**Negative-ion balance and the volume electronegativity**

The electronegativity of a plasma is the ratio α = n₋/nₑ of negative-ion density to electron density. In a discharge that keeps its negative ions away from the walls, α is set by reactions in the volume: attachment creates the ions, while ion-ion recombination and detachment destroy them. The balance of these three rates gives a quadratic equation for α.

**1. Premises and conventions**

The densities are nₑ for electrons, n₋ for negative ions, n₊ for positive ions, n_g for the attaching gas and n_X for the neutral species X that detaches electrons. All ions carry one elementary charge. The rate coefficients K_att, K_rec and K_det have the unit m³/s and are positive constants throughout the volume. The premises are these.

(P1) Negative ions are created by electron attachment, at the rate K_att n_g nₑ per unit volume.

(P2) They are destroyed by recombination with positive ions, at the rate K_rec n₊ n₋, and by detachment in collisions with X, at the rate K_det n_X n₋. There is no other volume process for them.

(P3) No negative ions cross the boundary of the plasma volume, either to a wall or with the pumped gas.

(P4) The plasma is quasi-neutral: n₊ = nₑ + n₋.

(P5) All densities are uniform in the volume. Section 6 relaxes this premise for the charged particles.

(P6) The densities nₑ, n_g and n_X are given and constant in time.

If several positive-ion species j are present, K_rec stands for the mean Σ K_j n_j / n₊, because the total recombination rate is then Σ K_j n_j n₋ = K_rec n₊ n₋. This mean is taken as constant.

By P6 the electron density is an input. The balance of electrons, which contains ionization and wall losses, is therefore not needed to find α.

**2. From the continuity equation to the volume balance**

Let Γ₋ be the flux density of negative ions. Their continuity equation, with the sources of P1 and P2, is

∂n₋/∂t + ∇·Γ₋ = K_att n_g nₑ − K_rec n₊ n₋ − K_det n_X n₋.  (1)

Integrate (1) over the plasma volume V. By the divergence theorem the second term becomes the integral of the normal component of Γ₋ over the boundary, which is zero by P3. By P5 every remaining integrand is uniform, so each integral is V times its integrand. Division by V leaves

dn₋/dt = K_att n_g nₑ − K_rec n₊ n₋ − K_det n_X n₋.  (2)

In the steady state the left side is zero:

K_att n_g nₑ = K_rec n₊ n₋ + K_det n_X n₋.  (3)

**3. The quadratic equation and its physical root**

Write n₋ = α nₑ. Quasi-neutrality then gives n₊ = (1 + α) nₑ, and (3) becomes

K_att n_g nₑ = K_rec nₑ² α(1 + α) + K_det n_X nₑ α.  (4)

Divide by K_rec nₑ² and define the two dimensionless numbers

a = K_att n_g/(K_rec nₑ),  d = K_det n_X/(K_rec nₑ).  (5)

The number a compares the attachment frequency of an electron with the frequency K_rec nₑ. The number d compares the detachment frequency of a negative ion with the same frequency. Equation (4) now reads

α² + (1 + d) α − a = 0.  (6)

With the abbreviations

b = 1 + d,  S = √(b² + 4a),  (7)

the two roots are (−b + S)/2 and (−b − S)/2. Their product is −a, which is negative, so one root is positive and the other negative. A density ratio cannot be negative. The electronegativity is therefore

α = [−(1 + d) + √((1 + d)² + 4a)]/2.  (8)

Multiplying numerator and denominator by S + b and using S² − b² = 4a gives the equivalent form

α = 2a/(b + S).  (9)

Equation (6) can also be written as α = a/(1 + α + d). Restoring the densities with n₊ = (1 + α) nₑ yields

α = K_att n_g/(K_rec n₊ + K_det n_X).  (10)

The numerator is the frequency at which an electron attaches, and the denominator is the frequency at which a negative ion is destroyed. If n₊ is the given density instead of nₑ, (10) yields α without a square root.

The denominator of (10) also gives the shares of the two loss channels. Divided by K_rec nₑ it is 1 + α + d, so

detachment share = d/(1 + α + d),  recombination share = (1 + α)/(1 + α + d).  (11)

**4. Limits and their conditions**

Both terms α² and bα in (6) are positive and their sum is a. Each is therefore smaller than a, which gives two upper bounds:

α < √a,  α < a/b.  (12)

Each bound becomes the value of α when the other term of the sum vanishes in comparison.

*Strong recombination.* Divide (8) by √a and set u = b/(2√a):

α/√a = √(1 + u²) − u.  (13)

The right side lies between 1 − u and 1. Hence

α → √a  when (1 + d)/(2√a) → 0.  (14)

The condition d ≪ 1 ≪ a is sufficient for this. It is not necessary: d may exceed 1 as long as it remains small compared with √a. In terms of the densities the limit is α = √(K_att n_g/(K_rec nₑ)).

*Strong detachment.* Equation (6) can be arranged as a − dα = α + α². Divide by a and use α < a/d, which follows from (12) because b > d:

0 < 1 − αd/a = (α + α²)/a < 1/d + a/d².  (15)

Hence

α → a/d  when 1/d → 0 and a/d² → 0.  (16)

A large d alone does not suffice, since a must also be small compared with d². In this limit the recombination coefficient cancels:

α = K_att n_g/(K_det n_X).  (17)

*Weak attachment.* If a → 0 at fixed d, then S → b and (9) gives α → a/(1 + d). For d ≪ 1 this becomes α = a. The negative ions then recombine with a positive-ion density that is nearly nₑ.

*Between the limits.* The two bounds in (12) coincide at a = b². There S = √5 b, and (8) gives

α = b(√5 − 1)/2  at a = b².  (18)

The ratio of α to either bound is then (√5 − 1)/2 = 0.618. This is the smallest ratio of α to the lower of the two bounds, as the following two cases show.

For a ≥ b² the lower bound is √a and u ≤ 1/2. The right side of (13) has the derivative u/√(1 + u²) − 1 < 0, so it decreases with u and is smallest at u = 1/2, where it equals (√5 − 1)/2.

For a ≤ b² the lower bound is a/b. By (9) the ratio is αb/a = 2/[1 + √(1 + 4a/b²)], which decreases with a/b² and is smallest at a/b² = 1, where it equals 2/(1 + √5) = (√5 − 1)/2.

Therefore, for all positive a and d,

[(√5 − 1)/2] m ≤ α < m,  m = min(√a, a/(1 + d)).  (19)

The full root (8) is compared with its two upper bounds √a and a/b, all divided by b = 1 + d and plotted against a/b², so that one curve holds for all positive a and d. The root approaches a/b at small a/b² and √a at large a/b². Its ratio to the lower bound is smallest where the two bounds cross, at a = b².

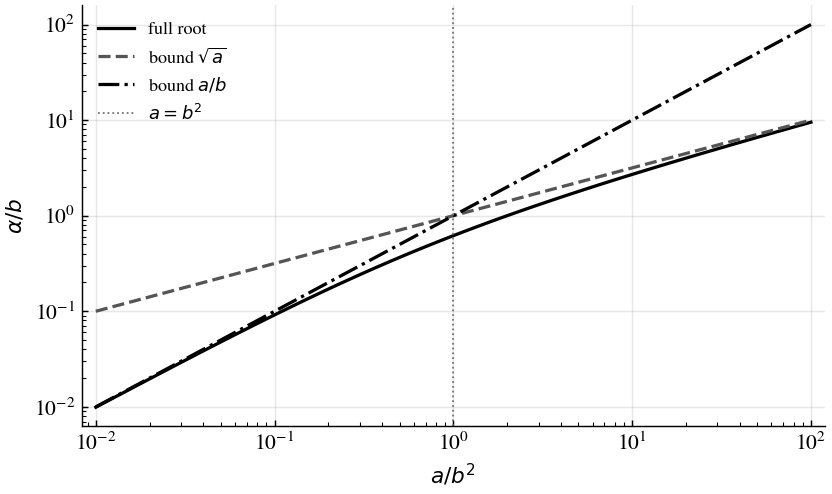

**5. Dependence on the electron density**

Both a and d contain nₑ. To expose it, define two constants with the unit of a density,

N_a = K_att n_g/K_rec,  N_d = K_det n_X/K_rec,  (20)

so that a = N_a/nₑ and d = N_d/nₑ. Inserting these in (9) and multiplying numerator and denominator by nₑ gives

α = 2N_a/[nₑ + N_d + √((nₑ + N_d)² + 4N_a nₑ)].  (21)

The denominator increases with nₑ, so α decreases when the electron density is raised at fixed n_g, n_X and rate coefficients. For nₑ → 0 it approaches N_a/N_d, which is the detachment limit (17). For nₑ → ∞ it approaches N_a/nₑ, which tends to zero.

The local exponent of this decrease follows from (6) multiplied by nₑ:

nₑα² + (nₑ + N_d)α − N_a = 0.  (22)

Differentiate with respect to nₑ at fixed N_a and N_d:

α² + α + (2nₑα + nₑ + N_d) dα/dnₑ = 0.  (23)

The bracket equals nₑ(1 + d + 2α). By (8), 1 + d + 2α = S. Solving for the derivative and multiplying by nₑ/α gives

d ln α/d ln nₑ = −(1 + α)/S = −(1 + α)/(1 + d + 2α).  (24)

In the strong-recombination limit α is large and d/α tends to zero, so the exponent tends to −1/2. In the strong-detachment limit α/d = a/d² to leading order, which tends to zero, and so does 1/d; the exponent therefore tends to 0. In the weak-attachment limit with d ≪ 1 it tends to −1. These values agree with the explicit limits √(N_a/nₑ), N_a/N_d and N_a/nₑ.

**6. What the uniformity premise contributes**

Keep n_g and n_X uniform, but let nₑ and n₋ vary in space. Angle brackets denote the average over V. Define the volume electronegativity ᾱ = ⟨n₋⟩/⟨nₑ⟩ and the two profile factors

g = ⟨nₑ n₋⟩/(⟨nₑ⟩⟨n₋⟩),  h = ⟨n₋²⟩/⟨n₋⟩².  (25)

With local quasi-neutrality, n₊n₋ = nₑn₋ + n₋². The steady volume average of (1) is then

K_att n_g⟨nₑ⟩ = K_rec(g⟨nₑ⟩⟨n₋⟩ + h⟨n₋⟩²) + K_det n_X⟨n₋⟩.  (26)

Divide by K_rec⟨nₑ⟩² and define a and d with ⟨nₑ⟩ in place of nₑ:

hᾱ² + (g + d)ᾱ − a = 0.  (27)

Its positive root is

ᾱ = [−(g + d) + √((g + d)² + 4ha)]/(2h).  (28)

Uniform densities have g = h = 1, and (28) reduces to (8). The Cauchy-Schwarz inequality gives h ≥ 1.

As an example, take a slab −L ≤ x ≤ L with uniform nₑ and with n₋ proportional to 1 − x²/L². Uniform nₑ gives g = 1. The averages are ⟨1 − x²/L²⟩ = 2/3 and ⟨(1 − x²/L²)²⟩ = 8/15, so h = (8/15)/(4/9) = 6/5. For a → ∞ at fixed d, (28) gives ᾱ → √(a/h) = √(5a/6). The peaked profile raises the mean recombination rate at given ⟨n₋⟩ and so lowers the electronegativity. In the strong-detachment limit the term dᾱ dominates the losses in (27), and ᾱ → a/d does not depend on the profile factors.

**7. Approach to the steady state**

Return to uniform densities and let n₋ vary in time, with nₑ constant by P6 and n₊ following from P4. Insert n₋ = αnₑ in (2), divide by K_rec nₑ² and use the dimensionless time τ = K_rec nₑ t:

dα/dτ = a − bα − α².  (29)

Let α_s denote the steady value (8), and let q = (S + b)/2. The roots of the right side are α_s and −q, with α_s + q = S and α_s q = a. Hence

dα/dτ = (α_s − α)(α + q).  (30)

For α ≥ 0 the second factor is positive. So α rises when it is below α_s and falls when it is above: the steady state is stable at fixed nₑ.

For a start without negative ions, α(0) = 0, separate the variables and use

1/[(α_s − α)(α + q)] = (1/S)[1/(α_s − α) + 1/(α + q)].  (31)

Integration from 0 to α gives

Sτ = ln{α_s(α + q)/[q(α_s − α)]}.  (32)

Taking the exponential and solving for α, with α_s q = a, yields

α(τ) = a(1 − e^(−Sτ))/(q + α_s e^(−Sτ)).  (33)

At τ = 0 this is zero. For τ → ∞ it tends to a/q = α_s. At late times the difference α_s − α decays as e^(−Sτ), that is, with the rate

ν = K_rec nₑ S = K_rec nₑ(1 + 2α_s) + K_det n_X.  (34)

The time to reach half the steady value follows from (32) with α = α_s/2:

t_half = ln(2 + α_s/q)/ν.  (35)

**8. Illustration: an oxygen resist-strip plasma**

Consider a model of an inductive O₂ plasma for resist stripping at a neutral pressure of 10 mTorr. The neutral gas consists of O₂ and O and obeys the ideal gas law. The three reactions are

attachment: e + O₂ → O⁻ + O,
recombination: O⁻ + O₂⁺ → O + O₂,
detachment: O⁻ + O → O₂ + e.

Thus n_g is the density of O₂, and X is the oxygen atom. The following parameters are assumed, so the results are those of the model:

gas temperature T_g = 600 K
mole fraction of O in the neutral gas y = 0.2
electron density nₑ = 5 × 10¹⁶ m⁻³
K_att = 3 × 10⁻¹⁷ m³/s
K_rec = 5 × 10⁻¹⁴ m³/s
K_det = 2 × 10⁻¹⁶ m³/s

The total neutral density is p/(k_B T_g) = 1.61 × 10²⁰ m⁻³. It divides into n_g = (1 − y)p/(k_B T_g) = 1.29 × 10²⁰ m⁻³ of O₂ and n_X = y p/(k_B T_g) = 3.22 × 10¹⁹ m⁻³ of O. From (5),

a = 1.55,  d = 2.58.

Equation (8) then gives

α = 0.390.

The ion densities are n₋ = αnₑ = 1.95 × 10¹⁶ m⁻³ and n₊ = (1 + α)nₑ = 6.95 × 10¹⁶ m⁻³.

The strong-recombination formula would give √a = 1.24, and the strong-detachment formula a/d = 0.600. Both lie above the full root, since each leaves out part of the losses. By (11), detachment by O atoms takes a share of 0.649 of the negative-ion loss and recombination the remaining 0.351, so detachment is the larger loss in this model.

By (24) the local exponent of α with respect to nₑ is −0.319. By (34) the relaxation time 1/ν is 9.19 × 10⁻⁵ s, and by (35) a plasma that starts without negative ions, at this fixed electron density, reaches half the steady electronegativity after 6.81 × 10⁻⁵ s.